## Power-optimum load of a transistor with an ohmic knee

A transistor with on-resistance $R_{\rm on}$ needs a drain voltage of at least $R_{\rm on}i$ to carry a current $i$. At a fixed supply, a larger current swing therefore leaves a smaller voltage swing, and the output power, which is proportional to their product, has a maximum as a function of the load. We find this maximum in closed form for one transistor driving one resonant mode, and then compare it with the statement for a general current waveform and a general knee.

### One transistor and one mode

We consider the periodic steady state at angular frequency $\omega$ and write $\theta=\omega t$. Harmonics vary as $e^{jn\theta}$, amplitudes are peak values, and $\langle\cdots\rangle$ is the average over a period. The model has four premises.

**Transistor.** The drain current $i$ follows the gate drive and the drain–source voltage $v\ge0$ without delay:

$$
i=\min\left(i_g,\ I_{\max},\ \frac{v}{R_{\rm on}}\right). \tag{1}
$$

Here $i_g$ is the current commanded by the gate, and the ceiling $I_{\max}$ and the resistance $R_{\rm on}$ are constants. The line $v=R_{\rm on}i$ is the *ohmic knee*. It meets the ceiling at the knee voltage $V_k=R_{\rm on}I_{\max}$.

**Drive.** The gate is biased at threshold and the transconductance above threshold is constant, so that a sinusoidal drive commands the half sine

$$
i_g=I_p\max(\cos\theta,0). \tag{2}
$$

The amplitude $I_p$ can be chosen freely for each load.

**Load.** A parallel combination of $R$, $L$ and $C$ connects the drain to the supply. It is tuned to the drive, $\omega^2LC=1$, and has the quality factor $Q=\omega CR$. The drain capacitance is taken to be linear and is included in $C$. The inductor and capacitor are lossless, and the output is the power delivered to $R$ at the fundamental frequency.

**Supply.** The supply voltage $V_{dd}$ is fixed, and no upper limit is placed on the drain voltage.

By *class B operation* we mean that the transistor carries the commanded current, $i=i_g$, throughout the cycle. By $P_{\rm out}(R)$ we mean the largest output power that the load $R$ can receive in class B operation.

The half sine has the Fourier series

$$
i=I_p\left[\frac1\pi+\frac12\cos\theta+\frac2\pi\sum_{k=1}^{\infty}\frac{(-1)^{k+1}}{4k^2-1}\cos2k\theta\right], \tag{3}
$$

so that its mean is $I_0=I_p/\pi$ and its fundamental amplitude is $I_1=I_p/2$. The inductor shorts the load at zero frequency. At the $n$th harmonic the load impedance is

$$
Z_n=\frac{R}{1+jQ\,(n-1/n)}. \tag{4}
$$

We take the limit $Q\to\infty$ at fixed $R$; the effect of finite $Q$ is bounded below. In this limit $Z_1=R$ and every higher harmonic is shorted. The drain voltage then consists of two basis functions, a constant and one cosine:

$$
v=V_{dd}-V_1\cos\theta,\qquad V_1=RI_1=\tfrac12RI_p. \tag{5}
$$

The output power, the supply power and the drain efficiency are

$$
P=\tfrac12V_1I_1=\tfrac18RI_p^2,\qquad P_{dc}=\frac{V_{dd}I_p}{\pi},\qquad \eta=\frac{P}{P_{dc}}=\frac\pi4\,\frac{V_1}{V_{dd}}. \tag{6}
$$

At a given load both $P$ and $\eta$ increase with $I_p$, so the problem is to find the largest $I_p$ for which the current remains a half sine.

### Solution in closed form

Suppose first that $I_{\max}$ is high enough not to be reached. By Eq. (1), class B operation then requires $v\ge R_{\rm on}i_g$ at every phase. In the half cycle with $\cos\theta\le0$ the current is zero and $v\ge V_{dd}$, so the requirement is met. In the conducting half cycle the margin is

$$
v-R_{\rm on}i_g=V_{dd}-\left(\tfrac12R+R_{\rm on}\right)I_p\cos\theta. \tag{7}
$$

The margin is smallest at $\theta=0$, where the current peaks and the voltage has its minimum. The condition for the whole cycle thus reduces to the single inequality $V_1+R_{\rm on}I_p\le V_{dd}$. At the largest permitted drive the trajectory in the $(v,i)$ plane touches the knee, and

$$
I_p=\frac{2V_{dd}}{R+2R_{\rm on}},\qquad V_1=V_{dd}\,\frac{R}{R+2R_{\rm on}}. \tag{8}
$$

Inserting these in Eq. (6) gives

$$
\boxed{\;P_{\rm out}=\frac{V_{dd}^2\,R}{2\,(R+2R_{\rm on})^2},\qquad \eta=\frac\pi4\,\frac{R}{R+2R_{\rm on}}.\;} \tag{9}
$$

The derivative

$$
\frac{dP_{\rm out}}{dR}=\frac{V_{dd}^2\,(2R_{\rm on}-R)}{2\,(R+2R_{\rm on})^3}
$$

changes sign once, from positive to negative. The power therefore has a single maximum, marked by an asterisk:

$$
R_*=2R_{\rm on},\qquad P_*=\frac{V_{dd}^2}{16R_{\rm on}},\qquad \eta_*=\frac\pi8. \tag{10}
$$

At this load $I_p=V_{dd}/(2R_{\rm on})$ and $V_1=V_{dd}/2$. Half of the supply voltage is used for the swing and the other half drives the peak current through the on-resistance. The efficiency, 39.3 %, is half of the value $\pi/4$ that Eq. (9) gives for $R_{\rm on}\to0$.

Equation (8) can be written $I_1=V_{dd}/(R+2R_{\rm on})$, which is the current delivered by a generator of amplitude $V_{dd}$ and internal resistance $2R_{\rm on}$. Equation (10) is the matching condition for that generator. The equivalence describes a family of operating points, with the drive readjusted for each load. At fixed drive and positive margin the transistor of Eq. (1) is a current source of infinite output resistance, and $P=RI_p^2/8$ rises linearly with $R$ until the knee is touched.

### The power balance

The factor 2 in $2R_{\rm on}$ is the ratio $I_p/I_1$ in the knee condition $RI_1+R_{\rm on}I_p=V_{dd}$. To find the dissipation $\langle vi\rangle$ in the transistor, split the drain voltage into the ohmic drop $R_{\rm on}i$ and the margin $v-R_{\rm on}i$. Since $\langle i^2\rangle=I_p^2/4=I_1^2$ for a half sine, the ohmic part of the dissipation is

$$
P_\Omega=R_{\rm on}\langle i^2\rangle=\tfrac12\,(2R_{\rm on})\,I_1^2.
$$

The load is heated by the fundamental alone, whose mean square is $I_1^2/2$. The on-resistance also carries the mean current and the even harmonics, which for the half sine together contribute another $I_1^2/2$.

At knee contact the margin (7) becomes $V_{dd}(1-\cos\theta)$ for every load. Its contribution to the dissipation is

$$
P_m=\frac{V_{dd}I_p}{2\pi}\int_{-\pi/2}^{\pi/2}(1-\cos\theta)\cos\theta\,d\theta=V_{dd}I_p\left(\frac1\pi-\frac14\right).
$$

The supply power divides into three fractions that sum to one:

$$
\frac{P_{\rm out}}{P_{dc}}=\frac\pi4\,\frac{R}{R+2R_{\rm on}},\qquad
\frac{P_\Omega}{P_{dc}}=\frac\pi4\,\frac{2R_{\rm on}}{R+2R_{\rm on}},\qquad
\frac{P_m}{P_{dc}}=1-\frac\pi4. \tag{11}
$$

The margin takes 21.5 % regardless of the load. The remaining fraction $\pi/4$ is shared between the load and the on-resistance in the ratio $R:2R_{\rm on}$, and at the power optimum each receives $\pi/8$.

With the normalized load $x=R/(2R_{\rm on})$, Eq. (9) reads

$$
\frac{P_{\rm out}}{P_*}=\frac{4x}{(1+x)^2},\qquad \eta=\frac\pi4\,\frac{x}{1+x}.
$$

The power is unchanged under $x\to1/x$, whereas the efficiency increases monotonically with $x$. Eliminating $x$ gives

$$
\eta=\frac\pi8\left(1\pm\sqrt{1-\frac{P_{\rm out}}{P_*}}\right), \tag{12}
$$

with the upper sign for $R>R_*$. Each power below $P_*$ is thus delivered by two loads, of which the larger is the more efficient. Near the optimum the loss of power is of second order in $x-1$ and the gain in efficiency is of first order. Doubling the load to $4R_{\rm on}$ retains $8/9$ of the maximum power and raises the efficiency from $\pi/8$ to $\pi/6$.

### When the knee sets the optimum

We now restore the ceiling. The largest class B amplitude is the smaller of $I_{\max}$ and the value in Eq. (8). The two are equal at the crossover load

$$
R_c=\frac{2\,(V_{dd}-V_k)}{I_{\max}}. \tag{13}
$$

For $R\ge R_c$ the knee limits the current and Eq. (9) holds. If $V_k\ge V_{dd}$, this includes every positive load. For $R<R_c$ the ceiling limits the current, and the power $RI_{\max}^2/8$ increases with $R$. The maximum consequently lies at $R_c$ if the curve (9) is already falling there, and at $2R_{\rm on}$ otherwise:

$$
R_{\rm opt}=\max(R_c,\ 2R_{\rm on}). \tag{14}
$$

The inequality $R_c\le2R_{\rm on}$ is equivalent to

$$
V_k=R_{\rm on}I_{\max}\ge\tfrac12V_{dd}. \tag{15}
$$

This is the meaning of a transistor "limited by its on-resistance rather than by $I_{\max}$". When Eq. (15) is not satisfied, the optimum is $R_c$, with

$$
P=\tfrac14I_{\max}(V_{dd}-V_k),\qquad \eta=\frac\pi4\left(1-\frac{V_k}{V_{dd}}\right)>\frac\pi8. \tag{16}
$$

In class B operation with $Q\to\infty$, $\pi/8$ is therefore the lowest efficiency that a power-optimum load can give.

### A silicon-on-insulator FET at 28 GHz

Take a model silicon-on-insulator FET of gate width 50 µm on a supply of 0.8 V. We assume a product of on-resistance and width of 500 Ω·µm and a current ceiling per unit width of 1.2 mA/µm. The numbers that follow are properties of this model.

The device has $R_{\rm on}$ = 10 Ω, $I_{\max}$ = 60 mA and $V_k$ = 0.600 V. The knee voltage exceeds half the supply, so Eq. (10) applies. The optimum load is 20 Ω and the maximum power is 4 mW, or 6.02 dBm, where dBm denotes decibels relative to 1 mW. The peak current at the optimum is 40 mA, below the ceiling, and the crossover load is $R_c$ = 6.67 Ω. The table gives the largest class B output for five loads.

| $R$ (Ω) | Limit | $I_p$ (mA) | $V_1$ (V) | $P_{\rm out}$ (mW) | $P_{dc}$ (mW) | $\eta$ (%) |
|---|---|---|---|---|---|---|
| 5 | ceiling | 60 | 0.150 | 2.25 | 15.3 | 14.7 |
| 10 | knee | 53.3 | 0.267 | 3.56 | 13.6 | 26.2 |
| 20 | knee | 40 | 0.400 | 4 | 10.2 | 39.3 |
| 40 | knee | 26.7 | 0.533 | 3.56 | 6.79 | 52.4 |
| 80 | knee | 16 | 0.640 | 2.56 | 4.07 | 62.8 |

The second and fourth rows are related by $x\to1/x$. They deliver the same power, but the transistor dissipates 10.0 mW in the former and 3.24 mW in the latter. The load $R_c$, which uses the full current $I_{\max}$ while touching the knee, delivers 3 mW at an efficiency of 19.6 %. It is inferior to $R_*$ in both respects.

With the assumed scalings $R_{\rm on}\propto1/W$ and $I_{\max}\propto W$, the knee voltage is independent of the gate width $W$. Widening the device raises $P_*$ in proportion to $W$ and lowers $R_*$ as $1/W$, but changes neither the criterion (15) nor the efficiency at the optimum. The regime is selected by the supply, and the boundary lies at $2V_k$ = 1.20 V. On a supply of 1.5 V the same device is limited by its ceiling, and Eqs. (13) and (16) give an optimum load of 30 Ω, a power of 13.5 mW and an efficiency of 47.1 %.

The output power $P_{\rm out}$ of this device, with $R_{\rm on}$ = 10 Ω and $I_{\max}$ = 60 mA, is plotted against the load for three supplies; each curve follows $RI_{\max}^2/8$ up to its crossover load $R_c$ and Eq. (9) beyond it. At 0.8 V the maximum is smooth and lies at $2R_{\rm on}$, and at $2V_k$ = 1.2 V the crossover has just reached that load. At 1.5 V the ceiling cuts off the maximum of Eq. (9), which is also drawn, and the optimum moves to the corner at $R_c$ = 30 Ω.

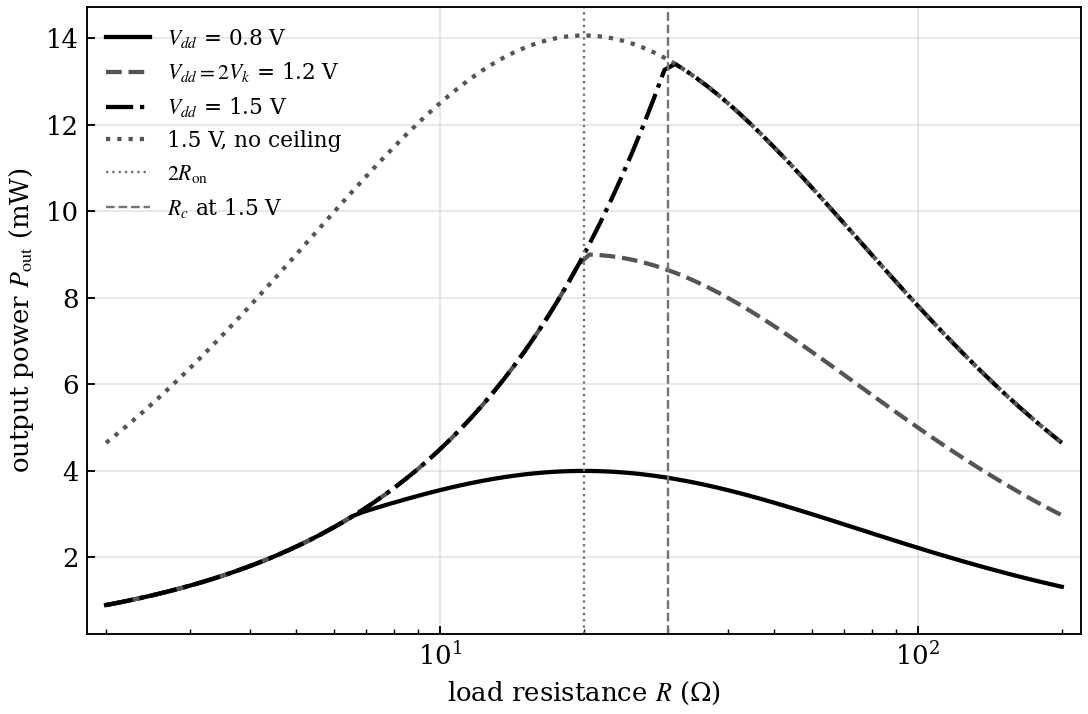

### Finite quality factor

At finite $Q$ the even harmonics of Eq. (3) add a term $v_h(\theta)$ to the voltage (5). Since $|Z_n|<Rn/[Q(n^2-1)]$ for $n\ge2$, the triangle inequality gives

$$
|v_h|\le\frac{2RI_p}{\pi Q}\sum_{k=1}^\infty\frac{2k}{(4k^2-1)^2}=\epsilon V_1,\qquad \epsilon=\frac1{\pi Q}. \tag{17}
$$

The sum equals $1/4$, because its terms are $\tfrac14[(2k-1)^{-2}-(2k+1)^{-2}]$ and cancel in pairs. The knee is therefore respected throughout the cycle if $(1+\epsilon)V_1+R_{\rm on}I_p\le V_{dd}$.

A bound in the other direction follows from the phase $\theta=0$. There $-v_h$ is the sum of the harmonic currents weighted by ${\rm Re}\,Z_{2k}$. This series alternates, its terms decrease in magnitude and its first term is positive, so $v_h(0)<0$. The harmonics lower the voltage at the current peak, and the amplitude (8) cannot be exceeded. For $R\ge R_c$ that amplitude does not exceed $I_{\max}$, and the largest class B amplitude obeys

$$
\frac{2V_{dd}}{(1+\epsilon)R+2R_{\rm on}}\le I_p\le\frac{2V_{dd}}{R+2R_{\rm on}}.
$$

Equation (6) still holds, since $Z_1=R$ for every $Q$. When Eq. (15) is satisfied, the load $R=2R_{\rm on}$ lies in the range $R\ge R_c$, and at this load

$$
\frac{1}{(1+\epsilon/2)^2}\le\frac{P_{\rm out}}{P_*}\le1. \tag{18}
$$

For the model FET with an assumed $Q$ = 5, the optimum load at 28 GHz has $C=Q/(\omega R_*)$ = 1.42 pF and $L=R_*/(\omega Q)$ = 22.7 pH. The lower bound in Eq. (18) is then 0.939. Locating the knee contact numerically, with the first 30 even harmonics in the voltage, gives $P_{\rm out}/P_*$ = 0.990.

### Driving the transistor into the knee

The power $P_*$ is a maximum over half-sine currents. The same model, again with $Q\to\infty$, can be solved when the drive is larger and the current is clipped. For this purpose we take $I_{\max}\ge V_{dd}/R_{\rm on}$, so that the ceiling plays no part, and consider solutions even in $\theta$ with $V_1\le V_{dd}$.

Put $A=V_1+R_{\rm on}I_p$, where $I_p$ is now the commanded amplitude. For $A>V_{dd}$ the transistor is on the ohmic branch of Eq. (1) in the interval $|\theta|<\varphi$, with $\cos\varphi=V_{dd}/A$, and

$$
i=I_p\max(\cos\theta,0)-\frac{A}{R_{\rm on}}\max(\cos\theta-\cos\varphi,\,0).
$$

The fundamental amplitude of this current is

$$
I_1=\frac{I_p}{2}-\frac{A}{\pi R_{\rm on}}\,(\varphi-\sin\varphi\cos\varphi).
$$

Substituting $R_{\rm on}I_p=A-RI_1$ and $A=V_{dd}/\cos\varphi$ gives

$$
I_1=\frac{h(\varphi)\,V_{dd}}{R+2R_{\rm on}},\qquad h(\varphi)=\frac{\pi-2\varphi}{\pi\cos\varphi}+\frac2\pi\sin\varphi. \tag{19}
$$

At a fixed clipping angle the equivalent generator has the amplitude $hV_{dd}$ and the same internal resistance as before. The power in Eq. (9) is multiplied by $h^2$, and its maximum remains at $R=2R_{\rm on}$.

The factor $h$ goes from $h(0)=1$ to $4/\pi$ as $\varphi\to\pi/2$. In the latter limit the transistor is a switch of resistance $R_{\rm on}$, closed for half of each period. At $R=2R_{\rm on}$ the swing is then $V_1=2V_{dd}/\pi$ and the mean current is $I_0=(V_{dd}/2-V_1/\pi)/R_{\rm on}$, so that

$$
P=\frac{V_{dd}^2}{\pi^2R_{\rm on}},\qquad \eta=\frac{2}{\pi^2-4}. \tag{20}
$$

The power is 1.62 times $P_*$, and the efficiency, 34.1 %, is below $\pi/8$. The values of $P_*$ and $\eta_*$ in Eq. (10) thus depend on the premise that the current is unclipped.

### Comparison with the general statement

The derivation of Eq. (9) used the half sine through its mean, its fundamental, and the coincidence of its peak with the voltage minimum. Keep the sinusoidal voltage, and let the current be $i=I_pf(\theta)$, where $f$ is any fixed even shape with $0\le f\le1$ and $f(0)=1$. Define

$$
\gamma_0=\langle f\rangle,\qquad \gamma_1=2\langle f\cos\theta\rangle,
$$

and suppose that $\gamma_1>0$. Then $V_1=\gamma_1RI_p$. In the knee condition $V_1\cos\theta+R_{\rm on}I_pf(\theta)\le V_{dd}$, both terms on the left are largest at $\theta=0$. Contact again occurs at $V_1+R_{\rm on}I_p=V_{dd}$, and as long as $I_p\le I_{\max}$,

$$
P_{\rm out}=\frac{V_{dd}^2\,R}{2\,(R+R_{\rm on}/\gamma_1)^2},\qquad
\eta=\eta_0\,\frac{R}{R+R_{\rm on}/\gamma_1},\qquad \eta_0=\frac{\gamma_1}{2\gamma_0}. \tag{21}
$$

Here $\eta_0$ is the efficiency for vanishing on-resistance. The maximum of the power is at

$$
R_*=\frac{R_{\rm on}}{\gamma_1},\qquad P_*=\frac{\gamma_1V_{dd}^2}{8R_{\rm on}},\qquad \eta_*=\frac{\eta_0}{2}. \tag{22}
$$

The half sine has $\gamma_0=1/\pi$ and $\gamma_1=1/2$, which reproduce Eqs. (9) and (10). The clipped current of the preceding subsection is not in this class, because it has a dip at $\theta=0$.

For a truncated cosine, $f=(\cos\theta-\cos a)/(1-\cos a)$ in $|\theta|<a$ and zero in the rest of the period, integration gives

$$
\gamma_0=\frac{\sin a-a\cos a}{\pi(1-\cos a)},\qquad \gamma_1=\frac{a-\sin a\cos a}{\pi(1-\cos a)}.
$$

The table compares four conduction angles $2a$ with a square wave that conducts for half the period.

| Current shape | $\gamma_0$ | $\gamma_1$ | $R_*/R_{\rm on}$ | $P_*R_{\rm on}/V_{dd}^2$ | $\eta_*$ |
|---|---|---|---|---|---|
| Class A, $a=\pi$ | $1/2$ | $1/2$ | 2 | $1/16$ | $1/4$ |
| Class AB, $a=2\pi/3$ | 0.406 | 0.536 | 1.86 | 0.0670 | 0.330 |
| Class B, $a=\pi/2$ | $1/\pi$ | $1/2$ | 2 | $1/16$ | $\pi/8$ |
| Class C, $a=\pi/3$ | 0.218 | 0.391 | 2.56 | 0.0489 | 0.448 |
| Square wave | $1/2$ | $2/\pi$ | $\pi/2$ | $1/(4\pi)$ | $1/\pi$ |

For every shape the optimum has $V_1=V_{dd}/2$ and $I_p=V_{dd}/(2R_{\rm on})$, so the criterion (15) is the same for all of them. The factor 2 in $R_*$ and the value $\pi/8$ come from the Fourier coefficients of the half sine, whereas the halving of the efficiency is common to the whole class.

That halving comes from the linearity of the knee. Replace $R_{\rm on}i$ by a smooth, increasing, convex function $v_{\min}(i)$ with $v_{\min}(0)=0$. Contact still occurs at $\theta=0$, so $V_1=V_{dd}-v_{\min}(I_p)$ and

$$
P_{\rm out}=\tfrac12\gamma_1I_p\,[V_{dd}-v_{\min}(I_p)].
$$

This is a concave function of $I_p$. Provided its stationary point lies below the ceiling, the maximum satisfies

$$
V_1=I_p\,v_{\min}'(I_p),\qquad R_*=\frac{v_{\min}'(I_p)}{\gamma_1}. \tag{23}
$$

The optimum load is the differential resistance of the knee at the point of contact, divided by $\gamma_1$. Convexity implies $v_{\min}(I_p)\le I_pv_{\min}'(I_p)=V_1$, and hence $V_1\ge V_{dd}/2$. Since $\eta=\eta_0V_1/V_{dd}$, the efficiency at the power optimum obeys

$$
\eta_*\ge\frac{\eta_0}{2}, \tag{24}
$$

with equality when the knee is a straight line up to the point of contact. For $v_{\min}\propto i^m$ with $m\ge1$, Eq. (23) gives $\eta_*=\eta_0\,m/(m+1)$. A class B stage with a quadratic knee thus has the efficiency $\pi/6$ at its power optimum, and one with an ohmic knee attains the lower bound $\pi/8$.